# Two local exchange prescriptions inferred from data on Li⁺

## Problem

Hartree atomic units are used: lengths are in bohr and energies in hartree. The ion Li⁺ is treated nonrelativistically, as two electrons in the field of a fixed point nucleus of charge $Z=3$. The electrons have opposite spins and occupy one normalised hydrogenic orbital, so that orbital and density are

$$\phi_\zeta(r)=\left(\frac{\zeta^3}{\pi}\right)^{1/2}e^{-\zeta r},\qquad \rho(r)=2\phi_\zeta^2=\frac{2\zeta^3}{\pi}e^{-2\zeta r}. \tag{1}$$

Two calculations, A and B, replace the exchange operator by a local potential and form the exchange energy from that potential:

$$v_\alpha(\mathbf r)=-\frac{3\alpha}{2}\left(\frac{3\rho(\mathbf r)}{\pi}\right)^{1/3},\qquad E_x=\lambda\int\rho\,v_\alpha\,d^3r. \tag{2}$$

The positive constants $\alpha$ and $\lambda$ may differ between the calculations and are not reported. The one-electron operator and the total energy are

$$\hat h=-\tfrac12\nabla^2-\frac Zr+V_H+v_\alpha,\qquad E=T+V_{ne}+\frac12\int\rho\,V_H\,d^3r+E_x. \tag{3}$$

Here $V_H$ is the Hartree potential of the whole density $\rho$, $T$ is the kinetic energy of the two electrons and $V_{ne}$ is their energy in the nuclear field.

Each calculation fixes its exponent by self-consistency. With $V_H$ and $v_\alpha$ frozen at the density of exponent $\zeta$, the expectation value of $\hat h$ in a trial orbital $\phi_\eta$ is required to be stationary in $\eta$ at $\eta=\zeta$. The exponent is not reported either. The output consists of the mean radius $\bar r=\langle\phi_\zeta|r|\phi_\zeta\rangle$, the orbital energy, defined as $\varepsilon=\langle\phi_\zeta|\hat h|\phi_\zeta\rangle$, and the total energy $E$.

The following data were made for this exercise and are rounded to three decimals. Each entry therefore has an error of magnitude at most $u=0.0005$ in its own unit.

| Calculation | $\bar r$ (bohr) | $\varepsilon$ (hartree) | $E$ (hartree) |
|---|---|---|---|
| A | 0.568 | -2.077 | -6.986 |
| B | 0.540 | -2.493 | -6.968 |

1. Express $\bar r$, $\varepsilon$ and $E$ through $\zeta$, $\alpha$ and $\lambda$, and derive the self-consistency condition.
2. Infer the three parameters of each calculation from the data.
3. Derive how the rounding errors carry through to the parameters and to the ratio $\alpha_A/\alpha_B$.
4. Use the self-consistency condition to check the model against the data.
5. Derive from Hartree–Fock theory of the uniform electron gas the pairs $(\alpha,\lambda)$ that result from averaging the exchange operator and from varying the exchange energy.
6. Identify A and B, and decide whether each makes its own total energy stationary.
7. Compare both with the Hartree–Fock exchange of the same $1s^2$ density.

## Solution

### 1. The forward model

The integral $\int_0^\infty r^ne^{-br}dr=n!/b^{n+1}$, valid for $b>0$ and integer $n\ge0$, gives the expectation values in $\phi_\eta$ for $p\ge 0$:

$$\langle e^{-2pr}\rangle_\eta=\frac{\eta^3}{(\eta+p)^3},\qquad \left\langle\frac{e^{-2pr}}{r}\right\rangle_\eta=\frac{\eta^3}{(\eta+p)^2},\qquad \langle r\rangle_\eta=\frac{3}{2\eta}. \tag{4}$$

The second formula at $p=0$ gives $\langle1/r\rangle_\eta=\eta$. Since $|\nabla\phi_\eta|=\eta\phi_\eta$, the kinetic energy per electron is $\eta^2/2$.

The Hartree potential solves $\nabla^2V_H=-4\pi\rho$, is finite at the nucleus and vanishes at infinity. The exchange potential follows by inserting (1) into (2). The results are

$$V_H=2\left[\frac1r-\left(\zeta+\frac1r\right)e^{-2\zeta r}\right],\qquad v_\alpha=-\frac{3\alpha}{2}\left(\frac{6}{\pi^2}\right)^{1/3}\zeta\,e^{-2\zeta r/3}.$$

Applying (4) with $p=\zeta$ and $p=\zeta/3$ yields

$$\langle V_H\rangle_\eta=2\left[\eta-\frac{\zeta\eta^3}{(\eta+\zeta)^3}-\frac{\eta^3}{(\eta+\zeta)^2}\right],\qquad \langle v_\alpha\rangle_\eta=-\frac{3\alpha}{2}\left(\frac{6}{\pi^2}\right)^{1/3}\frac{\zeta\eta^3}{(\eta+\zeta/3)^3}. \tag{5}$$

At $\eta=\zeta$ these reduce to

$$\langle V_H\rangle_\zeta=\frac54\zeta,\qquad \langle v_\alpha\rangle_\zeta=-\alpha c\zeta,\qquad c=\frac{81}{128}\left(\frac{6}{\pi^2}\right)^{1/3}=0.536075. \tag{6}$$

The density holds two electrons, so $\tfrac12\int\rho V_H\,d^3r=5\zeta/4$ and $\int\rho v_\alpha\,d^3r=-2\alpha c\zeta$. With the abbreviation $w=2\alpha\lambda$, the exchange energy is $E_x=-wc\zeta$, and the three reported quantities are

$$\bar r=\frac{3}{2\zeta},\qquad \varepsilon=\frac{\zeta^2}{2}-\left(Z-\frac54\right)\zeta-\alpha c\zeta,\qquad E=\zeta^2-\left(2Z-\frac54\right)\zeta-wc\zeta. \tag{7}$$

For the self-consistency condition, differentiate (5) with respect to $\eta$ at fixed $\zeta$ and then set $\eta=\zeta$. The Hartree term gives $2\left(1-\tfrac{3}{16}-\tfrac12\right)=\tfrac58$, and the exchange term gives $-\tfrac34\alpha c$. The kinetic and nuclear terms add $\zeta-Z$. The sum vanishes when

$$\zeta=Z-\frac58+\frac34\alpha c. \tag{8}$$

The constant $\lambda$ is absent from (8), because it does not enter $\hat h$.

### 2. Inversion

The system (7) is triangular. The radius fixes $\zeta$; with $\zeta$ known, the orbital energy fixes $\alpha$ and the total energy fixes $w$. For $\bar r>0$ and $\alpha\neq0$ the solution is unique:

$$\zeta=\frac{3}{2\bar r},\qquad \alpha=\frac1c\left(\frac\zeta2-Z+\frac54-\frac\varepsilon\zeta\right),\qquad w=\frac1c\left(\zeta-2Z+\frac54-\frac E\zeta\right),\qquad \lambda=\frac{w}{2\alpha}. \tag{9}$$

Inserting the data gives the following values.

| Calculation | $\zeta$ | $\alpha$ | $w$ | $\lambda$ |
|---|---|---|---|---|
| A | 2.6408 | 0.6658 | 1.0003 | 0.7512 |
| B | 2.7778 | 1.0005 | 1.0003 | 0.4999 |

Equation (8) has not been used in (9), and it remains available as a check.

### 3. Propagation of the rounding errors

Let $\delta\bar r$, $\delta\varepsilon$ and $\delta E$ be the errors of the data. Work to first order in them, and let each range independently over $[-u,u]$. The symbol $\Delta$ denotes the largest magnitude that a first-order error can then take, and every $\pm$ below states such a bound.

Differentiating (9) gives

$$\delta\zeta=-\frac{2\zeta^2}{3}\,\delta\bar r,\qquad \delta\alpha=g\,\delta\zeta-t\,\delta\varepsilon,\qquad \delta w=s\,\delta\zeta-t\,\delta E, \tag{10}$$

with the sensitivities

$$g=\frac1c\left(\frac12+\frac{\varepsilon}{\zeta^2}\right),\qquad s=\frac1c\left(1+\frac{E}{\zeta^2}\right),\qquad t=\frac{1}{c\zeta}. \tag{11}$$

The error of the radius enters both $\alpha$ and $w$. Its two contributions to $\delta\lambda/\lambda=\delta w/w-\delta\alpha/\alpha$ must therefore be collected before magnitudes are taken:

$$\frac{\delta\lambda}{\lambda}=\left(\frac sw-\frac g\alpha\right)\delta\zeta+\frac t\alpha\,\delta\varepsilon-\frac tw\,\delta E. \tag{12}$$

A linear form in independently bounded errors is largest when each error has its extreme size and the sign of its coefficient. Hence

$$\Delta\zeta=\frac{2\zeta^2}{3}u,\qquad \Delta\alpha=|g|\,\Delta\zeta+tu,\qquad \Delta w=|s|\,\Delta\zeta+tu,$$

$$\Delta\lambda=\lambda\left(\left|\frac sw-\frac g\alpha\right|\Delta\zeta+\frac{tu}{\alpha}+\frac{tu}{w}\right). \tag{13}$$

| Quantity | A | B |
|---|---|---|
| $g$ | 0.377 | 0.330 |
| $s$ | -0.003 | 0.181 |
| $t$ | 0.706 | 0.672 |
| $\Delta\zeta$ | 0.0023 | 0.0026 |
| $\Delta\alpha$ | 0.0012 | 0.0012 |
| $\Delta w$ | 0.0004 | 0.0008 |
| $\Delta\lambda$ | 0.0017 | 0.0005 |

In both calculations the radius contributes more to $\Delta\alpha$ than the orbital energy does. In B the sensitivities $s$ and $g$ have the same sign, so the radius error partly cancels in $\lambda$. Adding the relative bounds of $w$ and $\alpha$ would miss this cancellation and give the larger bound 0.0010.

To check the linearisation, shift the data by $\pm u$ with the signs that maximise the error and evaluate (9) again. For $\alpha$ and $\lambda$ in both calculations, the resulting changes agree with (13) to within 2 per cent.

The two calculations share no datum, so the relative bounds add in the ratio $Q=\alpha_A/\alpha_B$:

$$\frac{\Delta Q}{Q}=\frac{\Delta\alpha_A}{\alpha_A}+\frac{\Delta\alpha_B}{\alpha_B},\qquad Q=0.6654\pm0.0020. \tag{14}$$

**Answer.** The potentials have different strengths, $\alpha_A=0.6658\pm0.0012$ and $\alpha_B=1.0005\pm0.0012$, and their ratio is compatible with $2/3$. Both values of $w$ are compatible with 1.

### 4. The consistency check

Solving (8) for $\alpha$ gives a second estimate, which uses the radius and neither energy:

$$\alpha'=\frac{4}{3c}\left(\zeta-Z+\frac58\right),\qquad \Delta\alpha'=\frac{4}{3c}\,\Delta\zeta.$$

The model requires the residual $d=\alpha'-\alpha$ to vanish for unrounded data. Both estimates contain the same $\delta\zeta$, so by (10)

$$\delta d=\left(\frac{4}{3c}-g\right)\delta\zeta+t\,\delta\varepsilon,\qquad \Delta d=\left|\frac{4}{3c}-g\right|\Delta\zeta+tu.$$

| Calculation | $\alpha'$ | $\Delta\alpha'$ | $d$ | $\Delta d$ |
|---|---|---|---|---|
| A | 0.6612 | 0.0058 | -0.0046 | 0.0053 |
| B | 1.0018 | 0.0064 | 0.0012 | 0.0059 |

**Answer.** In both cases $|d|<\Delta d$, so the data are consistent with the self-consistency condition. The bound on $\alpha'$ exceeds that on $\alpha$ by a factor of 4.7 in A and 5.4 in B, and the estimate (9) is retained.

### 5. The two prescriptions from the electron gas

For a closed-shell determinant of doubly occupied orthonormal orbitals $\phi_i$, the Hartree–Fock exchange energy is

$$E_x^{HF}=-\sum_{i,j}\iint\frac{\phi_i^*(\mathbf r)\phi_j(\mathbf r)\,\phi_j^*(\mathbf r')\phi_i(\mathbf r')}{|\mathbf r-\mathbf r'|}\,d^3r\,d^3r'.$$

A given conjugate orbital occurs in both sums, so variation with respect to $\phi_i^*$ gives $2\hat\Sigma\phi_i$. The factor 2 also multiplies the one-electron and Hartree terms and divides out of the orbital equation. The exchange operator, or self-energy, is thus

$$(\hat\Sigma\phi)(\mathbf r)=-\sum_j\phi_j(\mathbf r)\int\frac{\phi_j^*(\mathbf r')\phi(\mathbf r')}{|\mathbf r-\mathbf r'|}\,d^3r',\qquad E_x^{HF}=\sum_i\langle\phi_i|\hat\Sigma|\phi_i\rangle. \tag{15}$$

Each orbital holds two electrons, so $E_x^{HF}$ is one half of the sum of $\langle\hat\Sigma\rangle$ over all electrons.

Take an infinite, spin-unpolarised gas on a uniform neutralising background, with plane waves occupied up to $k_F=(3\pi^2\rho)^{1/3}$. Then $k_F/\pi=(3\rho/\pi)^{1/3}$. The Fourier transform of $1/r$ is $4\pi/q^2$, and each plane wave is an eigenfunction of $\hat\Sigma$ with eigenvalue

$$\Sigma(k)=-\int_{q<k_F}\frac{d^3q}{(2\pi)^3}\frac{4\pi}{|\mathbf k-\mathbf q|^2}=-\frac{1}{\pi k}\int_0^{k_F}q\ln\left|\frac{k+q}{k-q}\right|dq.$$

Put $x=k/k_F$ and $y=q/k_F$. An antiderivative of $y\ln|(x+y)/(x-y)|$ with respect to $y$ is $xy+\tfrac12(y^2-x^2)\ln|(x+y)/(x-y)|$, which is continuous at $y=x$. Therefore

$$\Sigma(k)=-\frac{2k_F}{\pi}F(x),\qquad F(x)=\frac12+\frac{1-x^2}{4x}\ln\left|\frac{1+x}{1-x}\right|. \tag{16}$$

As $x\to1$ the factor $1-x^2$ suppresses the logarithm, so $F(1)=1/2$.

**Averaging the operator.** The mean of $F$ over the Fermi sphere is

$$\bar F=3\int_0^1x^2F\,dx=\frac12+\frac34\int_0^1x(1-x^2)\ln\frac{1+x}{1-x}\,dx.$$

Integrate by parts, using the antiderivative $-(1-x^2)^2/4$ of $x(1-x^2)$ and the derivative $2/(1-x^2)$ of the logarithm. The boundary terms vanish, and the integral becomes $\tfrac12\int_0^1(1-x^2)\,dx=\tfrac13$. Hence $\bar F=3/4$, and the averaged self-energy is Slater's potential,

$$v_S=-\frac{2k_F}{\pi}\bar F=-\frac32\left(\frac{3\rho}{\pi}\right)^{1/3}. \tag{17}$$

By the half-sum rule (15), the exchange energy per volume is $e_x=\tfrac12\rho v_S$. The local approximation consists in using this expression at each point of a nonuniform density. It defines the Dirac functional

$$E_x^D=\frac12\int\rho\,v_S\,d^3r=-\frac34\left(\frac3\pi\right)^{1/3}\int\rho^{4/3}\,d^3r. \tag{18}$$

Comparison with (2) shows that the averaging prescription has $(\alpha,\lambda)=(1,\tfrac12)$.

**Varying the energy.** Since $\delta(\rho^{4/3})=\tfrac43\rho^{1/3}\delta\rho$, the functional derivative of (18) is the Dirac–Gáspár–Kohn–Sham potential,

$$v_D=\frac{\delta E_x^D}{\delta\rho}=-\left(\frac{3\rho}{\pi}\right)^{1/3}=-\frac{k_F}{\pi},\qquad E_x^D=\frac34\int\rho\,v_D\,d^3r. \tag{19}$$

The variational prescription therefore has $(\alpha,\lambda)=(\tfrac23,\tfrac34)$.

By (16), $v_D$ equals $\Sigma(k_F)$. This equality also follows from writing the energy per volume as

$$e_x=-\int_{k<k_F}\frac{d^3k}{(2\pi)^3}\int_{q<k_F}\frac{d^3q}{(2\pi)^3}\,\frac{4\pi}{|\mathbf k-\mathbf q|^2}.$$

An increase of the density adds a thin shell at $k_F$ to each of the two spheres. By symmetry the two additions are equal, and each is $\Sigma(k_F)$ times the shell volume divided by $(2\pi)^3$. Twice that quotient is $\delta\rho$, so $\delta e_x=\Sigma(k_F)\,\delta\rho$. The variation thus samples the self-energy at the Fermi surface, whereas the average samples the whole sphere:

$$\frac{v_D}{v_S}=\frac{F(1)}{\bar F}=\frac{1/2}{3/4}=\frac23. \tag{20}$$

Both prescriptions have $w=2\alpha\lambda=1$. They assign the same exchange energy to a given density, with potentials that differ by the factor $2/3$.

### 6. Identification and stationarity

Writing $v_\alpha=-(2k_F/\pi)F_{\rm eff}$ converts the inferred strength into $F_{\rm eff}=3\alpha/4$, with the bound $3\Delta\alpha/4$.

| Calculation | $F_{\rm eff}$ | $\lambda$ |
|---|---|---|
| A | $0.4993\pm0.0009$ | $0.7512\pm0.0017$ |
| B | $0.7504\pm0.0009$ | $0.4999\pm0.0005$ |

Within these bounds A has $F_{\rm eff}=F(1)$ and $\lambda=3/4$, and B has $F_{\rm eff}=\bar F$ and $\lambda=1/2$. Inserting the two pairs of part 5 into (8) and (7) gives values that round to all six data:

| Prescription | $\zeta$ | $\bar r$ | $\varepsilon$ | $E$ |
|---|---|---|---|---|
| Variational (A) | 2.64304 | 0.56753 | -2.07707 | -6.98565 |
| Averaging (B) | 2.77706 | 0.54014 | -2.49254 | -6.96769 |

To test stationarity, differentiate $E$ in (7) at fixed $\alpha$ and $\lambda$, and then insert the self-consistent exponent (8):

$$\frac{dE}{d\zeta}=2\zeta-2Z+\frac54-2\alpha\lambda c=2\alpha c\left(\frac34-\lambda\right). \tag{21}$$

For $\alpha>0$ this vanishes precisely when $\lambda=3/4$. Equation (7) also gives $dE/d\zeta=\zeta+E/\zeta=c\zeta s$. A stationary energy therefore obeys the virial relation $E=-\zeta^2=-T$ and has $s=0$. This accounts for the value $s_A=-0.003$ in part 3: at a stationary point, an error in the radius does not reach $w$ in first order.

For $w=1$ the energy is the parabola $E=(\zeta-\zeta_D)^2-\zeta_D^2$, with its minimum at $\zeta_D=Z-\tfrac58+\tfrac c2$. By (8), Slater's potential contracts the orbital to the exponent $\zeta_S=\zeta_D+c/4$. Consequently

$$E_B-E_A=\frac{c^2}{16}=0.0180\ \text{hartree},$$

in agreement with the difference of the data, $0.018\pm0.001$ hartree.

**Answer.** Calculation A uses the Dirac–Gáspár–Kohn–Sham potential and minimises its energy with respect to $\zeta$. Calculation B uses Slater's potential with the same energy functional and is not stationary. It has the lower orbital energy and the higher total energy.

The reported total energies of A and B, each placed at the exponent inferred from its radius, are compared in the figure with the parabola $E(\zeta)$ of (7) for $Z=3$ and $w=1$. Both lie on this one curve within the rounding errors. Calculation A sits at the minimum, $\zeta_D=2.643$, whereas Slater's potential moves B to $\zeta_S=2.777$, where the energy is higher by $c^2/16=0.018$ hartree.

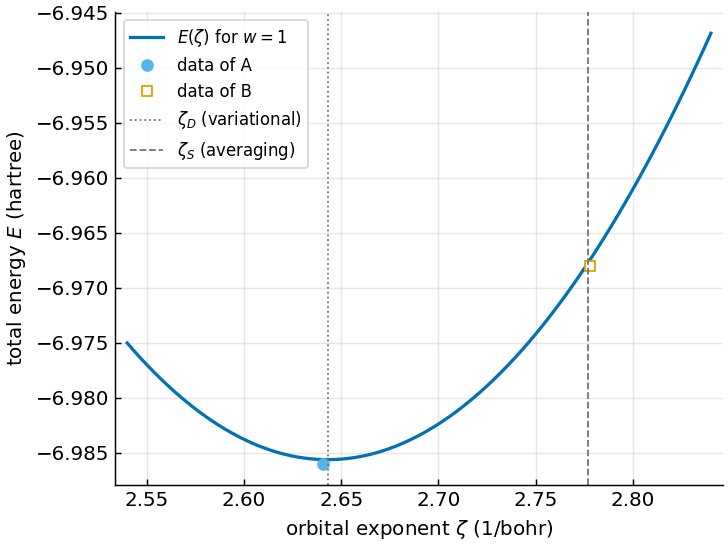

### 7. Comparison with Hartree–Fock exchange

With a single occupied orbital, (15) reduces to $\hat\Sigma\phi_\zeta=-\tfrac12V_H\phi_\zeta$. Equation (6) then gives

$$\langle\phi_\zeta|\hat\Sigma|\phi_\zeta\rangle=-\frac58\zeta,\qquad E_x^{HF}=-\frac58\zeta. \tag{22}$$

This exchange energy removes the self-repulsion contained in the Hartree energy $5\zeta/4$ and leaves the repulsion $5\zeta/8$ between the two electrons. At equal exponent, the ratio of local to Hartree–Fock exchange is $E_x/E_x^{HF}=8cw/5$, with the bound $8c\,\Delta w/5$.

| Calculation | $E_x$ (hartree) | $-5\zeta/8$ (hartree) | Ratio |
|---|---|---|---|
| A | -1.416 | -1.651 | $0.8579\pm0.0003$ |
| B | -1.490 | -1.736 | $0.8580\pm0.0007$ |

For $w=1$ the ratio is $8c/5=0.8577$, independent of $\zeta$. The Dirac functional thus falls short of the magnitude of the Hartree–Fock exchange energy by 14.2 per cent for any density of the form (1).

A stationary local scheme has $\lambda=3/4$ and $E_x=-\tfrac32\alpha c\zeta$. Its strength can be chosen to match either the exchange energy in (22), which defines $\alpha_E$, or the expectation value of the exchange operator, which defines $\alpha_\varepsilon$:

$$\alpha_E=\frac{5}{12c}=0.7773,\qquad \alpha_\varepsilon=\frac{5}{8c}=1.1659,\qquad \frac{\alpha_E}{\alpha_\varepsilon}=\frac23.$$

The factor $2/3$ recurs because the Hartree–Fock exchange energy is $1/2$ of the summed expectation values, while the stationary local one is $3/4$ of them. Both $\alpha_E$ and $\alpha_\varepsilon$ lie outside the intervals inferred for A and B.

With $\alpha=\alpha_E$, equation (8) gives $\zeta=Z-5/16=2.6875$ and the energy $-\zeta^2=-7.2227$ hartree, which are the Hartree–Fock results within the family (1). The orbital energy is then -2.2116 hartree, against the Hartree–Fock value $\zeta^2/2-Z\zeta+5\zeta/8=-2.7715$ hartree. The difference is $\left(\tfrac58-\tfrac5{12}\right)\zeta=5\zeta/24$.

**Answer.** Both calculations recover the fraction 0.858 of $-5\zeta/8$. Within the family (1), no stationary scheme of the form (2) reproduces both the Hartree–Fock exchange energy and the Hartree–Fock orbital energy of the same density.